## Impulsive alignment and rotational revivals

**Problem.** A linear rigid rotor has states $|JM\rangle$ with energies $BJ(J+1)$. A short nonresonant pulse $E_0(t)\cos\omega_L t$, polarised along $z$, strikes it at $t=0$. Find the alignment $A(t)=\langle\cos^2\theta\rangle$, where $\theta$ is the angle between the rotor axis and $z$, in the smallest basis with one beat for each parity of $J$. Compare with the full rotor.

For numbers, take a model homonuclear molecule with an assumed $T_r=\pi\hbar/B=$ 8.4 ps, so that $B=$ 0.246 meV, and assumed even and odd nuclear-spin weights $g_e:g_o=$ 2 : 1.

### 1. The kick

With polarisability anisotropy $\Delta\alpha$, the cycle-averaged interaction is $-\tfrac14\Delta\alpha E_0^2\cos^2\theta$, plus an isotropic term that gives a global phase. We take the pulse to be so short that rotation during it is dropped. The interaction commutes with itself at different times, so

$$\psi(0^+)=e^{iP\cos^2\theta}\psi(0^-),\qquad P=\frac{\Delta\alpha}{4\hbar}\int E_0^2\,dt. \tag{1}$$

### 2. The smallest basis

The spherical harmonics obey

$$\cos\theta\,|JM\rangle=u_{J+1}|J+1,M\rangle+u_J|J-1,M\rangle,\qquad u_J=\sqrt{\frac{J^2-M^2}{4J^2-1}}.$$

Hence $\cos^2\theta$ conserves $M$ and changes $J$ by $0$ or $\pm2$. The pair $J$, $J+2$ beats at

$$\omega_J=\frac{(4J+6)B}{\hbar}=\frac{2\pi(2J+3)}{T_r}.$$

A beat needs two levels, so we start from $J=0$ or $1$ and keep the four levels $J=0,2$ and $J=1,3$. In each block $\{|JM\rangle,|J+2,M\rangle\}$ the model replaces $\cos^2\theta$ by

$$C=\begin{pmatrix}a&b\\ b&d\end{pmatrix},\qquad a=u_J^2+u_{J+1}^2,\quad d=u_{J+2}^2+u_{J+3}^2,\quad b=u_{J+1}u_{J+2}.$$

| $J,M$ | $a$ | $d$ | $b^2$ |
|---|---|---|---|
| $0,0$ | $1/3$ | $11/21$ | $4/45$ |
| $1,0$ | $3/5$ | $23/45$ | $12/175$ |
| $1,\pm1$ | $1/5$ | $7/15$ | $8/175$ |

### 3. Closed-form solution

Put $\delta=(d-a)/2$ and $r=\sqrt{\delta^2+b^2}$. The matrix $K=C-(a+\delta)\mathbb 1$ obeys $K^2=r^2\mathbb 1$, so the kick is $\cos(Pr)\,\mathbb 1+i(K/r)\sin(Pr)$ up to a phase. Starting from the lower state, the lower and upper amplitudes become

$$c_1=\cos Pr-i\frac{\delta}{r}\sin Pr,\qquad c_2=i\frac br\sin Pr.$$

Free rotation gives $A=a+2\delta|c_2|^2+2b\,\mathrm{Re}(c_1^*c_2e^{-i\omega_Jt})$, that is,

$$A=a+\frac{b^2}{r}\sin(2Pr)\sin\omega_Jt+\frac{2\delta b^2}{r^2}\sin^2(Pr)\,(1-\cos\omega_Jt). \tag{2}$$

For $P\ll1$ this is $a+2b^2P\sin\omega_Jt+O(P^2)$. From $J=0$,

$$\boxed{A(t)=\frac13+\frac{8P}{45}\sin\frac{6Bt}{\hbar}+O(P^2).} \tag{3}$$

In the full rotor, level $J+4$ receives an amplitude of order $P^2$. Its coherence with $J+2$, and its effect on the retained amplitudes, begin at order $P^3$. Equation (2) therefore agrees with the full rotor through order $P^2$.

How strong can the kick be before these approximations fail? The figure shows $A(T_r/4)$ against $P$ for a rotor starting in $J=0$, from the first-order result (3), from the two-level result (2), and from (1) applied numerically in the eight lowest even levels. All three leave the isotropic value $1/3$ with the same slope, but the first-order line overshoots and eventually turns negative, which $\langle\cos^2\theta\rangle$ cannot do, while the two-level curve stays close to the eight-level one up to $P$ of order one.

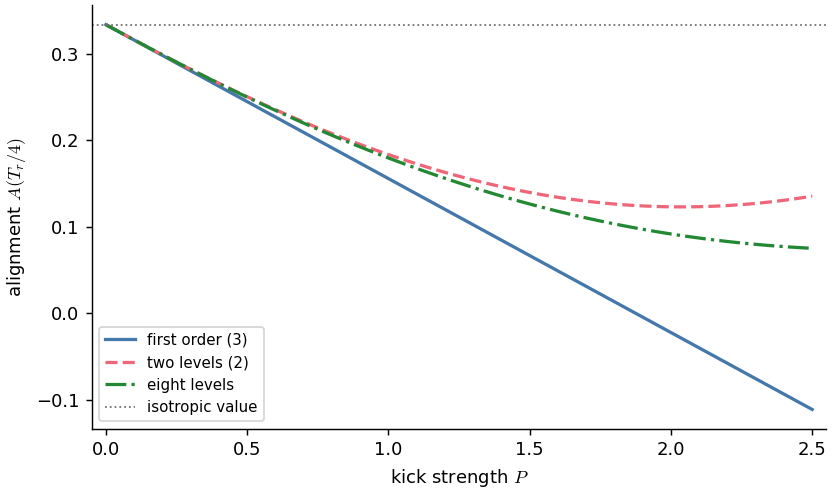

The table gives $A(T_r/4)$ from $J=0$ for three assumed kick strengths. The last column applies (1) numerically in the eight levels $J=0,2,\dots,14$.

| $P$ | First order (3) | Two levels (2) | Eight levels |
|---|---|---|---|
| 0.1 | 0.31556 | 0.31574 | 0.31573 |
| 0.5 | 0.24444 | 0.25009 | 0.24960 |
| 1.5 | 0.06667 | 0.13954 | 0.12620 |

### 4. Revivals in the model

Let $w_e$ and $w_o$ be the total even and odd populations. Assume an incoherent mixture with $w_e=2/3$ in $J=0$ and $w_o=1/3$ shared equally among the sublevels of $J=1$. Averaging (2) gives, to first order,

$$A(t)-\frac13=P\left(\frac{8w_e}{45}\sin\frac{6\pi t}{T_r}+\frac{8w_o}{75}\sin\frac{10\pi t}{T_r}\right). \tag{4}$$

The beat periods are $T_r/3=$ 2.80 ps and $T_r/5=$ 1.68 ps. Their shortest common multiple is $T_r$, the revival time.

At $t=T_r/4=$ 2.10 ps the two sines equal $-1$ and $+1$, so

$$A(T_r/4)-\frac13=-\frac{8P}{45}\left(w_e-\frac35w_o\right).$$

For $P=$ 0.1 this is −0.00830, and the average of (2) gives −0.00816.

Write $PS_e$ and $PS_o$ for the summed first-order amplitudes of the even and odd beats. The quarter-revival contrast $\eta=(S_e-S_o)/(S_e+S_o)$ is then $7/13=$ 0.538 in this model.

### 5. Comparison with the full rotor

Since $J(J+1)$ is even, every phase $e^{-i\pi J(J+1)t/T_r}$ returns to $1$ at $t=T_r$. Any state thus recurs with period $\pi\hbar/B$, whatever $P$.

By the selection rule, $A(t)$ is a constant plus $\mathrm{Re}\sum_Jz_Je^{-i\omega_Jt}$, with $z_J=2\sum_Mb\,\rho_{J+2,J}$ and $\rho$ the density matrix just after the kick. A delay $T_r/2$ multiplies every beat by $-1$. A delay $T_r/4$ multiplies it by $i(-1)^J$, so even and odd beats enter the quarter revival with opposite signs.

Let the initial $\rho_0$ be diagonal, with population $p_J$ in each sublevel of $J$. To first order $\rho=\rho_0+iP[C,\rho_0]$, where $C$ is now the full matrix of $\cos^2\theta$. Hence $\rho_{J+2,J}=iPb\,(p_J-p_{J+2})$. With $\sum_Mb^2=2(J+1)(J+2)/[15(2J+3)]$,

$$A(t)-\frac13=\frac{4P}{15}\sum_J\frac{(J+1)(J+2)}{2J+3}\,(p_J-p_{J+2})\sin\omega_Jt. \tag{5}$$

Setting $p_0=w_e$, $p_1=w_o/3$ and all other populations to zero reproduces (4). At $T_r/4$ the sine is $-(-1)^J$, and collecting the terms in each $p_J$ gives

$$\boxed{A(T_r/4)-\frac13=-P(S_e-S_o)=-\frac{4P}{15}\sum_J(-1)^Jp_J\left[1+\frac1{(2J-1)(2J+3)}\right].} \tag{6}$$

The quarter revival is thus a weighted sum of even minus odd populations.

For a thermal ensemble, $p_J\propto g_Je^{-xJ(J+1)}$, with $x=B/k_BT$ and $g_J=g_e$ or $g_o$. As $x\to0$, the sum of $e^{-xJ(J+1)}$ over either parity grows as $\tfrac14\sqrt{\pi/x}$, while the second term in the bracket adds a bounded amount. Hence $S_e/S_o\to g_e/g_o$. The sum of $(2J+1)e^{-xJ(J+1)}$ over either parity grows as $1/(2x)$, so $w_e/w_o$ has the same limit, and

$$\eta\to w_e-w_o=\frac{g_e-g_o}{g_e+g_o}=\frac13.$$

For the model molecule at $T=$ 300 K, $x=$ 0.00952 and the sums in (6) give $\eta=$ 0.3338. The four-level value $7/13$ is larger because its odd beat has $3/5$ of the even beat's amplitude per unit population.